# Spontaneous filling of a cylindrical pore by a condensable process gas

**The line being annotated.** A cylindrical pore of radius $R$ carries a wetting film of thickness $h$ and surface tension $\gamma$. The film's disjoining pressure is $\Pi(h)=A/(6\pi h^3)$ with $A>0$. As the gas pressure $p$ is raised, the film loses stability at

$$h_c=\frac{\sqrt{1+4bR}-1}{2b},\qquad b=\sqrt{\frac{2\pi\gamma}{A}},$$

and the pore fills at

$$\ln\frac{p_c}{p_0}=-\frac{V_m}{R_gT}\left[\frac{A}{6\pi h_c^3}+\frac{\gamma}{R-h_c}\right].$$

**On the symbols.** $R$ is the pore radius and $R_g$ the gas constant. $V_m$ is the molar volume of the liquid. $p_0$ is the vapour pressure over bulk liquid at temperature $T$; if the stable bulk phase is a solid, $p_0$ still refers to the supercooled liquid. The core radius is $r=R-h$.

**On the sign of $A$.** Here a positive $A$ means that the wall draws liquid into the film. If the disjoining pressure is written $-A_H/(6\pi h^3)$ instead, then $A=-A_H$.

## First route: pressure balance and condensation rate

**On "the pressure in the film".** Two pressures need separate names. Let $p_N$ be the normal pressure that the film exerts at its free surface. Let $p_b$ be the pressure of bulk liquid with the same chemical potential as the film. The disjoining pressure is their difference:

$$\Pi(h)=p_N-p_b .$$

The free surface is a cylinder with gas on its inner side. Its principal curvatures are $1/r$ and $0$, so the Laplace law gives $p-p_N=\gamma/r$. The factor is one, not the two of a spherical surface. Adding the two relations,

$$p_b=p-F(h),\qquad F(h)=\frac{A}{6\pi h^3}+\frac{\gamma}{R-h}.$$

**On the step from pressure to chemical potential.** Let $\mu_0$ be the chemical potential at bulk coexistence. For an incompressible liquid, the Gibbs–Duhem relation integrates to $\mu=\mu_0+V_m(p_b-p_0)$. For an ideal vapour, $\mu=\mu_0+R_gT\ln(p/p_0)$. Equating them gives

$$R_gT\ln\frac{p}{p_0}=-V_m\left[F(h)+p_0-p\right].$$

**On the term that disappears.** The usual isotherm omits $p_0-p$. On the branch $0<p<p_0$ this term is smaller than $p_0$, so it changes the bracket by a fraction below $p_0/F$. The premise is therefore $p_0\ll F$. The omission does not move $h_c$: differentiating the full equation with respect to $h$ gives

$$\left(\frac{R_gT}{p}-V_m\right)\frac{dp}{dh}=-V_mF'(h),$$

and for $p<R_gT/V_m$ the slopes $dp/dh$ and $F'$ vanish together. With the term omitted, the equilibrium pressure over a film is

$$p_{eq}(h)=p_0\exp\left[-\frac{V_mF(h)}{R_gT}\right].$$

**On why the maximum of $p_{eq}$ is a stability limit.** Let the net condensation rate per unit area of free surface be $\kappa\,[p-p_{eq}(h)]$, with $\kappa>0$. The film then thickens as

$$\frac{dh}{dt}=V_m\kappa\,[p-p_{eq}(h)].$$

A small departure $\eta$ from an equilibrium thickness obeys

$$\frac{d\eta}{dt}=-V_m\kappa\,p_{eq}'(h)\,\eta .$$

It decays if $p_{eq}'>0$ and grows if $p_{eq}'<0$. Since $p_{eq}'=-(V_m/R_gT)\,p_{eq}F'$, a stable film needs $F'<0$.

**On the algebra behind $h_c$.** Differentiation gives

$$F'(h)=-\frac{A}{2\pi h^4}+\frac{\gamma}{(R-h)^2},\qquad F''(h)=\frac{2A}{\pi h^5}+\frac{2\gamma}{(R-h)^3}>0 .$$

$F$ is convex and diverges at both ends of $0<h<R$, so it has a single minimum there. Setting $F'=0$,

$$(R-h)^2=\frac{2\pi\gamma}{A}h^4=b^2h^4 .$$

Both $R-h$ and $bh^2$ are positive, so the square root carries the plus sign: $R-h=bh^2$. Hence

$$bh^2+h-R=0,$$

whose positive root is the stated $h_c$. It lies below $R$, because $R-h_c=bh_c^2>0$.

**On "the pore fills".** Loss of stability alone does not show where the film goes. Take $p<p_c=p_{eq}(h_c)$ first. Two equilibrium thicknesses exist, one on each side of $h_c$, and a film that grows from the thin side stops at the smaller one. Now take $p>p_c$. Since $p_c$ is the largest value of $p_{eq}$, the difference $p-p_{eq}(h)$ is positive for every $h$ between $0$ and $R$. No thickness stops the growth, and the free surface closes on the axis. Inserting $h_c$ into $p_{eq}$ gives the stated filling pressure.

## Second route: energy of a deformable free surface

This route starts from molecular attraction and a grand potential. It uses neither a film pressure nor a condensation rate, and it lets the free surface deform.

**On the origin of the inverse cube.** Replace bulk liquid behind a plane by wall material. Let the excess attraction between a volume element of film and a volume element of wall, per product of the two volumes, be $c/d^6$ at distance $d$. An element of film at height $z$ above the plane then gains, per unit volume,

$$v(z)=\int_z^\infty d\zeta\int_0^\infty\frac{2\pi\rho\,c\,d\rho}{(\rho^2+\zeta^2)^3}
=\int_z^\infty\frac{\pi c}{2\zeta^4}\,d\zeta=\frac{\pi c}{6z^3}.$$

With $A=\pi^2c$ this is $v(z)=A/(6\pi z^3)$. The pore wall is treated as locally plane.

**On the grand potential.** Define the chemical potential relative to coexistence, per unit liquid volume:

$$\delta=\frac{R_gT}{V_m}\ln\frac{p}{p_0}.$$

Turning vapour into liquid at distance $z$ from the wall changes the grand potential by $-[\delta+v(z)]$ per unit volume, again with $p_0-p$ omitted. Let the free surface be $r(\varphi,y)$, with angle $\varphi$ and axial coordinate $y$. Then, up to a constant,

$$\Omega=\int d\varphi\,dy\left\{\gamma\sqrt{r^2(1+r_y^2)+r_\varphi^2}-\int_r^{r_1}s\,[\delta+v(R-s)]\,ds\right\}.$$

Subscripts denote derivatives. The fixed radius $r_1<R$ lies inside the liquid and keeps the integral away from the divergence of $v$ at the wall. It drops out of every derivative with respect to $r$.

**On the first-order term.** Write the surface as $r+u(\varphi,y)$ with constant $r$ and small $u$. The coefficient of $u$ is $\gamma+r[\delta+v(R-r)]$. Equilibrium makes it vanish:

$$\delta=-\frac{A}{6\pi h^3}-\frac{\gamma}{R-h}.$$

This is the film isotherm, obtained here from the energy.

**On the second-order term.** The area element expands as

$$r+u+\tfrac12 r\,u_y^2+\frac{u_\varphi^2}{2r}+\dots$$

The volume term contributes $\tfrac12u^2$ times the derivative of $r[\delta+v(R-r)]$ with respect to $r$:

$$\delta+v+r\frac{dv(R-r)}{dr}=-\frac{\gamma}{r}+\frac{Ar}{2\pi h^4},$$

where the equilibrium condition has replaced $\delta+v$. The derivative of $v$ is positive because a larger core radius means a thinner film. For $u\propto\cos(m\varphi)\cos(ky)$ on a periodic length of pore, the second-order energy is $\tfrac12\lambda_{mk}\int u^2\,d\varphi\,dy$ with

$$\lambda_{mk}=\gamma rk^2+\frac{\gamma(m^2-1)}{r}+\frac{Ar}{2\pi h^4}.$$

**On which deformation fails first.** Both $k^2$ and $m^2$ raise $\lambda_{mk}$, so the softest mode is uniform thickening, $m=0$ and $k=0$. For $m=1$, $k=0$, a sideways shift of the core, the surface terms cancel and the wall attraction leaves a positive stiffness. The uniform film is stable if

$$\lambda_{00}=r\left[\frac{A}{2\pi h^4}-\frac{\gamma}{r^2}\right]>0 .$$

**On a pore that cannot exchange gas.** Fixed liquid content excludes uniform thickening. In a periodic length $L$ the longest axial wave has $k=2\pi/L$ and stiffness $\lambda_{00}+4\pi^2\gamma r/L^2$. This tends to $\lambda_{00}$ as $L\to\infty$, so the limiting thickness is the same for a long pore.

**On solving for the reciprocal thickness.** The condition $\lambda_{00}=0$ reads $R-h=bh^2$. Dividing by $h^2$ and writing $x=1/h$,

$$Rx^2-x-b=0,\qquad x=\frac{1+\sqrt{1+4bR}}{2R},$$

so that

$$h_c=\frac{2R}{1+\sqrt{1+4bR}}.$$

Multiplying numerator and denominator by $\sqrt{1+4bR}-1$ turns the denominator into $4bR$ and returns the first form of $h_c$.

**On the downhill path.** Along the equilibrium isotherm, $d\delta/dh=\lambda_{00}/r$. In the bracket of $\lambda_{00}$ the first term falls and the second grows in magnitude as $h$ increases. Thus $\delta$ rises up to $h_c$ and falls beyond it; call its maximum $\delta_c$. For a uniform film, the grand potential $\omega$ per unit length and per radian has the slope

$$\frac{d\omega}{dh}=-(R-h)\left[\delta+\frac{A}{6\pi h^3}+\frac{\gamma}{R-h}\right].$$

If $\delta>\delta_c$, the bracket is positive at every thickness. The energy then descends all the way to the filled pore. Writing $\delta_c=(R_gT/V_m)\ln(p_c/p_0)$ gives the stated filling pressure.

## Comments on using the result

**On a shorter bracket.** At $h_c$ the stability condition gives $\gamma/(R-h_c)=A(R-h_c)/(2\pi h_c^4)$. The curvature term is therefore $3(R-h_c)/h_c$ times the disjoining term, and

$$\ln\frac{p_c}{p_0}=-\frac{V_m}{R_gT}\,\frac{A(3R-2h_c)}{6\pi h_c^4}.$$

**On "spontaneous".** The pressure $p_c$ ends the metastability of the film. It is not the pressure at which film and filled pore have equal grand potential. Integrating the slope from $h$ to $R$ gives

$$\omega(R)-\omega(h)=-\gamma(R-h)-\frac{A(R-h)^2}{12\pi Rh^2}-\frac{\delta(R-h)^2}{2}.$$

Setting this to zero and inserting the isotherm for $\delta$ gives the thickness $h_e$ at equal grand potential:

$$A(R-h_e)^2=6\pi\gamma R\,h_e^3 .$$

The left side falls with thickness and the right side rises, so there is one root in $0<h_e<R$. At $h_c$ the left side equals $2\pi\gamma h_c^4$, which is below $6\pi\gamma Rh_c^3$ because $h_c<3R$. Hence $h_e<h_c$. Since $\delta$ rises with $h$ up to $h_c$, the corresponding pressure $p_e$ is below $p_c$. Between the two pressures the film is metastable and the filled pore has the lower grand potential.

**On a worked case.** Consider a model fluorocarbon process gas in a low-k pore of diameter 5 nm at 170 K. The liquid has an assumed surface tension of 0.02 N/m, an assumed molar volume of 120 cm³/mol and an assumed vapour pressure $p_0$ of 1000 Pa. The assumed wall constant $A$ is 5 × 10⁻²⁰ J. The results belong to this model, not to a particular compound such as C₄F₈.

| Quantity | Value |
|---|---|
| $b$ | 1.59 nm⁻¹ |
| Film thickness at the limit, $h_c$ | 0.979 nm |
| Core radius at the limit, $R-h_c$ | 1.52 nm |
| Disjoining term | 2.82 MPa |
| Curvature term | 13.2 MPa |
| Spontaneous filling, $p_c/p_0$ | 0.258 |
| Spontaneous filling pressure, $p_c$ | 258 Pa |
| Equal grand potential, $p_e/p_0$ | 0.130 |

The bound $p_0/F(h_c)$ on the omitted pressure term is 6.3 × 10⁻⁵. The cube root of the volume per molecule is 0.584 nm, so $h_c$ corresponds to 1.7 such lengths. Treating this film as a continuum is a premise of the model.

The step from loss of stability to filling rests on the maximum of $p_{eq}(h)$, plotted here for the pore of diameter 5 nm at 170 K, with the liquid and wall constants of the worked case held fixed. At a gas pressure below $p_c$ a horizontal line meets the curve twice, and a film growing from the thin side stops at the first crossing; above $p_c/p_0=$ 0.258 there is no crossing, so nothing stops the growth. Between the two marked pressures the film on the rising branch is metastable.

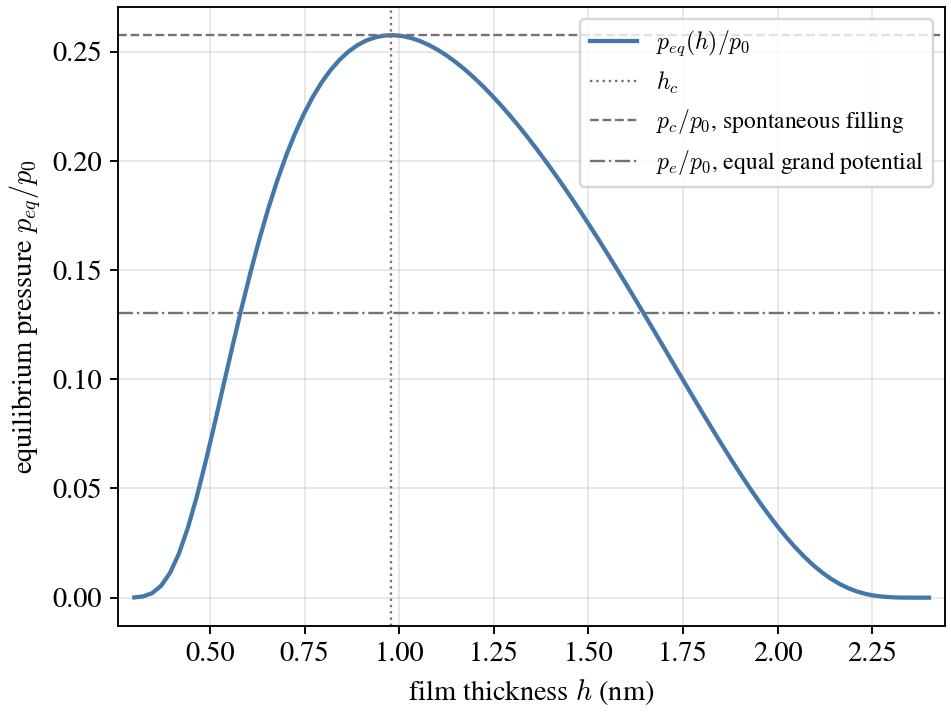

## What each route assumes

**Both routes.**
- The pore is a long, smooth, rigid cylinder with a uniform wall.
- The liquid is an incompressible continuum that wets the wall, and $\gamma$ does not depend on curvature or thickness.
- The disjoining pressure has the inverse-cube form of a plane wall at every thickness used.
- The vapour is ideal, $p_0<R_gT/V_m$, and $p_0\ll F(h_c)$.
- Filling starts from a film with an open core. No liquid plug or end meniscus is present, and no thermal fluctuation carries the film over the energy barrier below $p_c$.

**The pressure route.**
- Laplace and disjoining pressures add at the curved free surface.
- The film stays uniform along the pore and around it.
- Temperature and gas pressure in the core equal those of the reservoir, and the condensation rate is proportional to $p-p_{eq}$ with a positive coefficient.

**The energy route.**
- The wall attraction is a sum over pairs with an inverse sixth power, and the wall is locally plane.
- The grand potential is the sum of surface area times $\gamma$ and a local volume term.
- The surface deformations in the stability test are small. Uniformity is not assumed in that test: the mode stiffnesses show that uniform thickening is the first deformation to lose stability.
- Above $p_c$, the path to the filled pore is followed through uniform films of decreasing grand potential.